# Lateral passivation under a blocked gate: what "fast reaction" leaves out

A gate that blocks hydrogen forces deuterium to enter the oxide at the gate edge, $x=0$, and to diffuse sideways to the interface defects. If the reaction is fast, the passivated region ends in a sharp front at

$$L_0=\sqrt{\frac{2DC_0\,d\,t}{mN}} .$$

Here $D$ is the diffusivity of D₂ in the oxide, $C_0$ its fixed concentration at the edge, $d$ the oxide thickness, $N$ the initial defect density per area, and $m$ the number of molecules used per defect. A finite reaction rate delays this front by a fixed time, derived below.

## Where the assumption enters

The sharp-front derivation sets $C=0$ at $x=L_0$: no molecule gets past the first unpassivated defect. The concentration then falls linearly from $C_0$ to zero, and the supply per unit gate width equals the consumption:

$$\frac{D\,d\,C_0}{L_0}=mN\frac{dL_0}{dt}.$$

Integration from $L_0(0)=0$ gives the square-root law. The reaction rate has dropped out because the condition $C(L_0)=0$ treats it as infinite.

## Putting the rate back

Let $n(x,t)$ be the density of remaining defects, with $n(x,0)=N$, and let passivation be irreversible with rate constant $k$:

$$\frac{\partial n}{\partial t}=-kCn,\qquad D\,d\,\frac{\partial^2 C}{\partial x^2}=mkCn .$$

The other premises stay as they were:

- $C$ is uniform across the oxide thickness, and molecules are lost to the defects alone.
- The gate extends far beyond the front, so it is modelled as the half-line $x>0$.
- $C_0d\ll mN$, so the storage term $d\,\partial C/\partial t$ is dropped. In scaled variables this term carries the factor $S=C_0d/(mN)$, and the results below are for the limit $S\to0$ at fixed $kC_0t$.

Define the accumulated exposure $u(x,t)=\int_0^t C\,dt'$. The first equation gives $n=Ne^{-ku}$. Integrating the second over time gives

$$D\,d\,\frac{\partial^2 u}{\partial x^2}=m(N-n)=mN\left(1-e^{-ku}\right),$$

with $u(0,t)=C_0t$ and $u\to0$ deep under the gate. Multiply by $\partial u/\partial x$ and integrate from $x$ to infinity:

$$\frac{D\,d}{2}\left(\frac{\partial u}{\partial x}\right)^2=mN\left[u-\frac{1-e^{-ku}}{k}\right].$$

The front is now smeared out, so its position needs a definition. Take the length of a fully passivated strip that contains the same number of passivated defects:

$$L=\frac1N\int_0^\infty (N-n)\,dx=-\frac{D\,d}{mN}\left.\frac{\partial u}{\partial x}\right|_{x=0}.$$

The second equality follows from integrating the equation for $u$ over $x$. Inserting the slope at the edge, where $u=C_0t$, gives

$$L=L_0\sqrt{1-\frac{1-e^{-\tau}}{\tau}},\qquad \tau=kC_0t .$$

For large $\tau$ the exponential drops out, and expanding the root gives the first correction:

$$L\approx L_0\left(1-\frac{1}{2\tau}\right)=L_0\left(1-\frac{1}{2kC_0t}\right).$$

## Size in a deuterium anneal

Consider a model gate stack with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| H₂ diffusivity $D_\mathrm{H}$ | 10⁻⁷ cm²/s |
| Edge concentration $C_0$ | 5 × 10¹⁶ cm⁻³ |
| Oxide thickness $d$ | 4 nm |
| Defect density $N$ | 10¹² cm⁻² |
| Molecules per defect $m$ | 1 |
| Rate constant $k$ | 10⁻¹⁹ cm³/s |

For deuterium, $D=D_\mathrm{H}/\sqrt2$, while $C_0$, $k$ and $m$ are assumed unchanged. The storage parameter is $S=$ 0.020. An anneal of $t=$ 1800 s gives $\tau=$ 9.0.

| Anneal | $L_0$ (µm) | $L$, first correction (µm) | $L$, full formula (µm) | $1/(2\tau)$ (%) |
|---|---|---|---|---|
| H₂, time $t$ | 26.8 | 25.3 | 25.3 | 5.56 |
| D₂, time $t$ | 22.6 | 21.3 | 21.3 | 5.56 |
| D₂, time $\sqrt2\,t$ | 26.8 | 25.8 | 25.8 | 3.93 |

At equal time, deuterium shortens both $L_0$ and $L$ by the factor $2^{-1/4}$. The relative correction is unchanged, because $\tau$ does not contain $D$. At equal $L_0$, deuterium needs $\sqrt2$ times the anneal time, so its relative correction is smaller by $\sqrt2$.

## The correction as a time delay

Squaring the full formula gives

$$L^2=\frac{2DC_0d}{mN}\left[t-\frac{1-e^{-kC_0t}}{k C_0}\right].$$

Once $e^{-kC_0t}\ll1$, this is the sharp-front law with its clock started late by

$$t_\mathrm{delay}=\frac{1}{kC_0}.$$

In the model stack the delay is 200 s for either isotope. To reach the length that the sharp-front formula predicts for a time $t$, anneal for $t+1/(kC_0)$.

The squared passivated length $L^2$ is plotted against the anneal time for D₂ in the model stack, with $C_0=$ 5 × 10¹⁶ cm⁻³, $k=$ 10⁻¹⁹ cm³/s and the other parameters as in the table of assumed values. The full formula rises slowly at first, then runs parallel to the sharp-front line and merges with the same line started late by $t_\mathrm{delay}$.

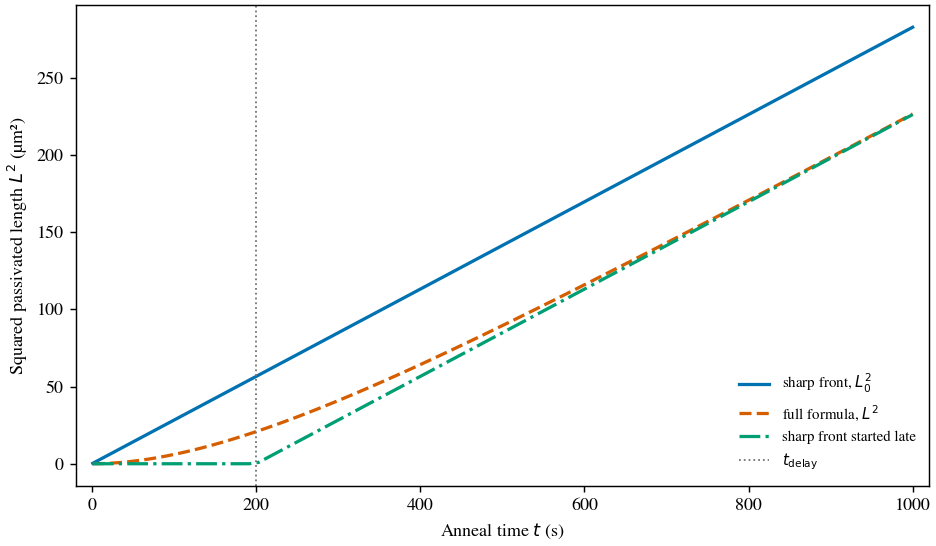

